1. At "let r = |R₁ − R₂|": the premises

Two point nuclei sit at R₁ and R₂. Write s = R₁ − R₂ for their separation, r = |s| for the bond length and e = s/r for the unit vector, which therefore points from atom 2 to atom 1. The indices a, b, c run over the components x, y, z in a fixed orthonormal frame, the labels A, B, C run over the atoms 1 and 2, and δ_ab is the Kronecker symbol. A repeated index implies no sum. A partial derivative with respect to one Cartesian coordinate holds all the others fixed.

Two premises carry the derivation. First, r > 0, so that r is a smooth function of s. Second, the pair energy E depends on the positions through r alone and has three continuous derivatives, written E′, E″ and E‴. The geometry is arbitrary: E′(r) = 0 is not assumed. A force is minus a first derivative of the energy, and a force constant is a second derivative.

2. At "a factor −1 for each index on atom 2"

Set σ₁ = +1 and σ₂ = −1, so that ∂s_b/∂R_Aa = σ_A δ_ab, and abbreviate ∂/∂s_a as ∂_a. For any differentiable function F of s the chain rule gives ∂F/∂R_Aa = σ_A ∂_a F. The right side is again a function of s, so the step can be repeated as often as F can be differentiated. At third order,

∂³F/∂R_Aa ∂R_Bb ∂R_Cc = σ_A σ_B σ_C ∂_a ∂_b ∂_c F.   (1)

Each index on atom 2 thus contributes one factor −1, and it suffices to differentiate with respect to the three components of s. Because σ₁ + σ₂ = 0, the sum of any such derivative over one of its atom labels vanishes. This sum rule expresses the invariance of F under a common translation of both nuclei.

3. At the first derivative

Differentiate the square r² = s_x² + s_y² + s_z². The left side gives 2r ∂_a r and the right side gives 2s_a. Division by 2r, allowed by the first premise, leaves

∂_a r = s_a/r = e_a.   (2)

By the sign rule, ∂r/∂R₁ = e and ∂r/∂R₂ = −e. To first order, a displacement changes the bond length by its projection on the bond.

4. At the second derivative: the unit vector moves too

Since e_a = s_a/r, both its numerator and its denominator depend on s. The quotient rule and (2) give ∂_b e_a = δ_ab/r − s_a e_b/r². Replacing s_a by r e_a yields

∂_a ∂_b r = ∂_b e_a = P_ab/r,   with P_ab = δ_ab − e_a e_b.   (3)

The matrix P is symmetric. It obeys Pe = e − e(e·e) = 0, and Pn = n for every vector n perpendicular to e. Hence P² = P, and P projects onto the plane perpendicular to the bond. Equation (3) says that a small step along the bond leaves e unchanged, while a small step across the bond turns e through an angle equal, to first order, to the step divided by r.

5. At the third derivative: where the 3 comes from

Two factors in (3) depend on s. For the denominator, (2) gives ∂_c(1/r) = −e_c/r². For the projector, the product rule and (3) give

∂_c P_ab = −(P_ac e_b + P_bc e_a)/r.   (4)

Define the combination

T_abc = P_ab e_c + P_ac e_b + P_bc e_a,

which is unchanged by any permutation of its indices. The derivative of the denominator supplies the first term of T and (4) supplies the other two, each with the factor −1/r². Each of the three projectors contains one term −e e, so writing them out produces the product e_a e_b e_c three times:

∂_a ∂_b ∂_c r = −T_abc/r² = (3 e_a e_b e_c − δ_ab e_c − δ_ac e_b − δ_bc e_a)/r².   (5)

By (1), this expression holds as it stands when none or two of the indices belong to atom 2, and it changes sign when one or three do. With the x axis along e, the components xyy and xzz and their permutations equal −1/r², and all others vanish.

6. At all three together: a check by Pythagoras

Change s by a small vector u, with longitudinal part p = e·u and transverse length t = |Pu|. Contracting (2), (3) and (5) with u gives p, t²/r and −3pt²/r². With the Taylor factors 1, 1/2 and 1/6,

|s + u| = r + p + t²/(2r) − pt²/(2r²) + O(|u|⁴).   (6)

Independently, the new length is the hypotenuse √((r + p)² + t²). Expansion in t gives r + p + t²/[2(r + p)] + O(t⁴), and insertion of 1/(r + p) = 1/r − p/r² + O(p²) reproduces (6). The third derivative therefore records that the lengthening caused by a sideways step becomes smaller as the bond becomes longer.

7. At "longitudinal and transverse constants"

The chain rule and (2) give the gradient of the pair energy with respect to s,

g_a = ∂_a E = E′ e_a.   (7)

The force on atom 1 is −E′e, so a positive E′ pulls the atoms together; call E′ the tension of the bond. The gradient is a product of a magnitude and a direction, and both must be differentiated. The magnitude gives ∂_b E′ = E″ e_b, and the direction gives (3). The force-constant matrix is therefore

K_ab = ∂_a ∂_b E = E″ e_a e_b + (E′/r) P_ab.   (8)

From Pe = 0 it follows that Ke = E″e, and from Pn = n that Kn = (E′/r)n for every n perpendicular to the bond. The eigenvalues of K are thus

k∥ = E″(r) along the bond,   k⊥ = E′(r)/r in both transverse directions.   (9)

Equation (6) gives the same result as a statement about work. A sideways step t lengthens the bond by t²/(2r) to lowest order, and the work against the tension is E′t²/(2r) = ½k⊥t².

The transverse constant has the sign of the tension. It vanishes at an equilibrium length rₑ, defined by E′(rₑ) = 0 and E″(rₑ) > 0. Expanding E′ about that length gives

k⊥ = E″(rₑ)(r − rₑ)/rₑ + O((r − rₑ)²).   (10)

Near equilibrium k⊥ is therefore of first order in the displacement, positive for a stretched bond and negative for a compressed one.

8. At the objection that a rotation costs no energy

A rotation follows a circle, whereas a Cartesian force constant measures the curvature of the energy along a straight line. Fix e and a perpendicular unit vector n, and follow the circle s(φ) = r(e cos φ + n sin φ). At φ = 0 the first derivative of this path is rn and the second is −re. The chain rule gives one term for each:

d²E/dφ² = r² n·Kn − r e·g = r² n·Kn − rE′.   (11)

The length is constant on the circle, so the left side is zero and n·Kn = E′/r. This derives k⊥ a second time, without using (3). The energy gained along the tangent is cancelled by the inward bend of the circle. The tangent to such a rotation is a null vector of K if and only if the tension vanishes.

9. At the cubic constants

Differentiate (8) once more. Its first term gives E‴ e_a e_b e_c + (E″/r)(P_ac e_b + P_bc e_a), by (2) and (3). Its second term gives (E″/r − E′/r²)P_ab e_c − (E′/r²)(P_ac e_b + P_bc e_a), by (2) and (4). The three terms of T acquire the same coefficient, and the sum is

∂_a ∂_b ∂_c E = E‴ e_a e_b e_c + [(k∥ − k⊥)/r] T_abc.   (12)

The coefficient (k∥ − k⊥)/r equals dk⊥/dr, the rate at which stretching changes the transverse constant. At equilibrium it is E″(rₑ)/rₑ, in agreement with (10). A potential that is quadratic in r − rₑ has E‴ = 0, yet by (12) it has nonzero cubic constants in Cartesian coordinates.

10. At the six-by-six Hessian

By the sign rule, the Hessian in the coordinates of both atoms has the elements σ_A σ_B K_ab. Its two diagonal blocks are K and its two off-diagonal blocks are −K. A common displacement (v, v) of the two atoms is mapped to zero, which accounts for three translations. If Kv = kv, the opposed displacement (v, −v) is mapped to (2kv, −2kv). The six eigenvalues are therefore

0, 0, 0, 2k∥, 2k⊥, 2k⊥.   (13)

The factor 2 comes from normalization: for a unit vector v, an amplitude q along (v, −v)/√2 changes s by √2 q v and the quadratic term of the energy by ½(2k)q². At equilibrium five eigenvalues vanish. Where both E′ and E″ are nonzero, three vanish.

11. At "frequencies away from equilibrium"

A small oscillation needs a stationary point, so the tension must be balanced. Apply constant forces +f e₀ to atom 1 and −f e₀ to atom 2, with e₀ a fixed unit vector. The total energy E(r) − f e₀·s is stationary at s = r e₀ when f = E′(r). The added term is linear in s, so the second derivatives are still given by (8).

Treat the nuclei as classical masses m₁ and m₂. Dividing each equation of motion by its mass and subtracting gives, to first order in the displacement u from the stationary point, μ d²u/dt² = −Ku. Here t denotes time, and 1/μ = 1/m₁ + 1/m₂. The angular frequencies obey

ω∥² = k∥/μ,   ω⊥² = k⊥/μ = f/(μr).   (14)

Under tension the transverse motion is a libration of the bond about the direction of the applied force. Under compression ω⊥² is negative, and the linearized equation has an exponentially growing solution in which the bond tips away from that direction. If atom 2 is held fixed, its equation of motion drops out and μ is replaced by m₁.

12. At a finite sideways step

Move atom 1 by h perpendicular to the bond. The length increases by √(r² + h²) − r = h²/(2r) − h⁴/(8r³) + O(h⁶). Multiply this increase by E′ and its square by ½E″, and add the two:

ΔE(h) = ½k⊥h² + (k∥ − k⊥)h⁴/(8r²) + O(h⁶).   (15)

Since ΔE is even in h, the central second difference of the energy is

2ΔE(h)/h² = k⊥ + (k∥ − k⊥)h²/(4r²) + O(h⁴).   (16)

At equilibrium the energy rises as the fourth power of the step. The second difference then has the positive leading term E″(rₑ)h²/(4rₑ²), although k⊥ itself is zero.

13. At a bond that belongs to a water molecule

Take a model of one water molecule in a process gas, treated as isolated. Atom 2 is the oxygen, at the origin, and atom 1 is a hydrogen, at (r, 0, 0). The second hydrogen, atom 3, lies at a distance r₃ from the oxygen along the unit vector e₃. With θ the angle between the bonds, assume the energy

W = E(r) + E(r₃) + ½k_θ(θ − θ₀)²,   (17)

with an assumed bending constant k_θ and an assumed rest angle θ₀ between 0 and π. Choose e₃ = (cos θ₀, sin θ₀, 0), so that the angle is at its rest value, and differentiate with respect to R₁ with the other two nuclei fixed.

The term E(r) contributes K, and E(r₃) contributes nothing. The bending term contributes k_θ times the product of two first derivatives of θ, plus k_θ(θ − θ₀) times a second derivative of θ; the latter part vanishes at θ = θ₀. Differentiating cos θ = e·e₃ with (3) gives −sin θ ∂θ/∂R₁ = Pe₃/r = (0, sin θ₀, 0)/r, so that ∂θ/∂R₁ = (0, −1/r, 0). The Hessian block of atom 1 is therefore diagonal, with

W_xx = k∥,   W_yy = k⊥ + k_θ/r²,   W_zz = k⊥.   (18)

In the molecular plane the transverse constant adds to the bending stiffness. Perpendicular to the plane it is the entire force constant of this hydrogen.

14. At the numbers: one O–H bond displaced

For the bond energy assume the Morse form E = D(1 − η)², with η = exp[−β(r − rₑ)]. Since dη/dr = −βη, differentiation gives

E′ = 2Dβη(1 − η),   E″ = 2Dβ²η(2η − 1).   (19)

The assumed parameters are D = 5 eV, β = 2.2 Å⁻¹, rₑ = 0.96 Å, k_θ = 4 eV/rad² and θ₀ = 1.8 rad, and all results below belong to this model. Compress or stretch one bond by 0.05 Å. Equations (9), (18) and (19) give:

Quantity | compressed | equilibrium | stretched
r (Å) | 0.91 | 0.96 | 1.01
E′ (eV/Å) | −2.86 | 0 | 2.05
k∥ = W_xx (N/m) | 1067 | 775 | 550
k⊥ = W_zz (N/m) | −50.3 | 0 | 32.6
W_yy (N/m) | 27.1 | 69.5 | 95.4

The linear term of (10) has the magnitude 40.4 N/m, which lies between the magnitudes of the two nonzero transverse constants. For the stretched bond, a sideways step of h = 0.02 Å in the Morse term gives a second difference of 32.62 N/m, against k⊥ = 32.57 N/m. The excess is 0.051 N/m, and the h² term of (16) predicts 0.051 N/m.

Now hold the oxygen and the second hydrogen fixed, balance the tension by a constant force on atom 1, and give that atom the mass m₁ = 1.008 amu. Each diagonal element k of (18) then yields a wavenumber √(k/m₁)/(2πc₀), with c₀ the speed of light. The stretched bond vibrates along its axis at 3043 cm⁻¹ and librates out of the plane at 741 cm⁻¹. The force-constant ratio k⊥/k∥ = 0.0592 thus becomes a frequency ratio of 0.243, its square root. The out-of-plane wavenumber falls to zero at equilibrium, and for the compressed bond it is imaginary, with magnitude 920 cm⁻¹: the compressed configuration is unstable against motion of the hydrogen out of the molecular plane.

At which bond lengths does the hydrogen resist a sideways step? The plot shows the two transverse constants of (18) against r, with the Morse parameters above, k_θ = 4 eV/rad² and the angle held at θ₀: the out-of-plane constant k⊥ changes sign at rₑ = 0.96 Å and lies below the linear term of (10) on both sides. The bending term k_θ/r² keeps W_yy positive under a small compression, but at the shortest lengths shown this constant is negative too.

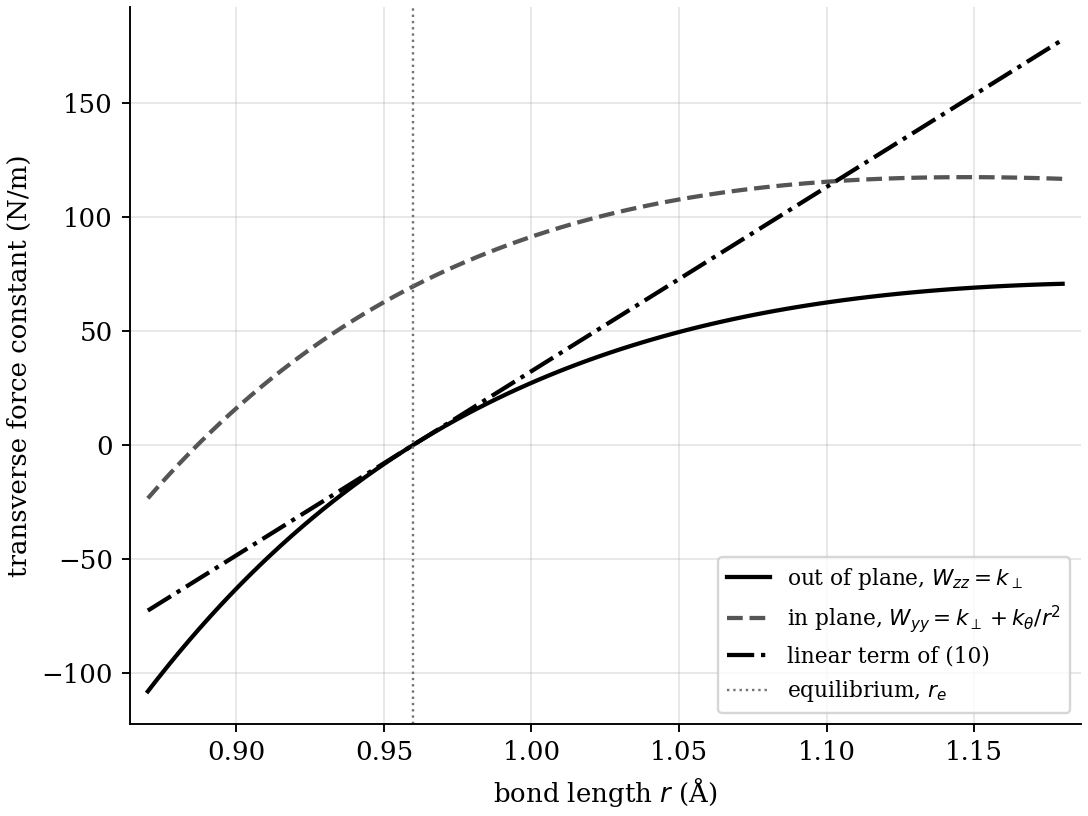

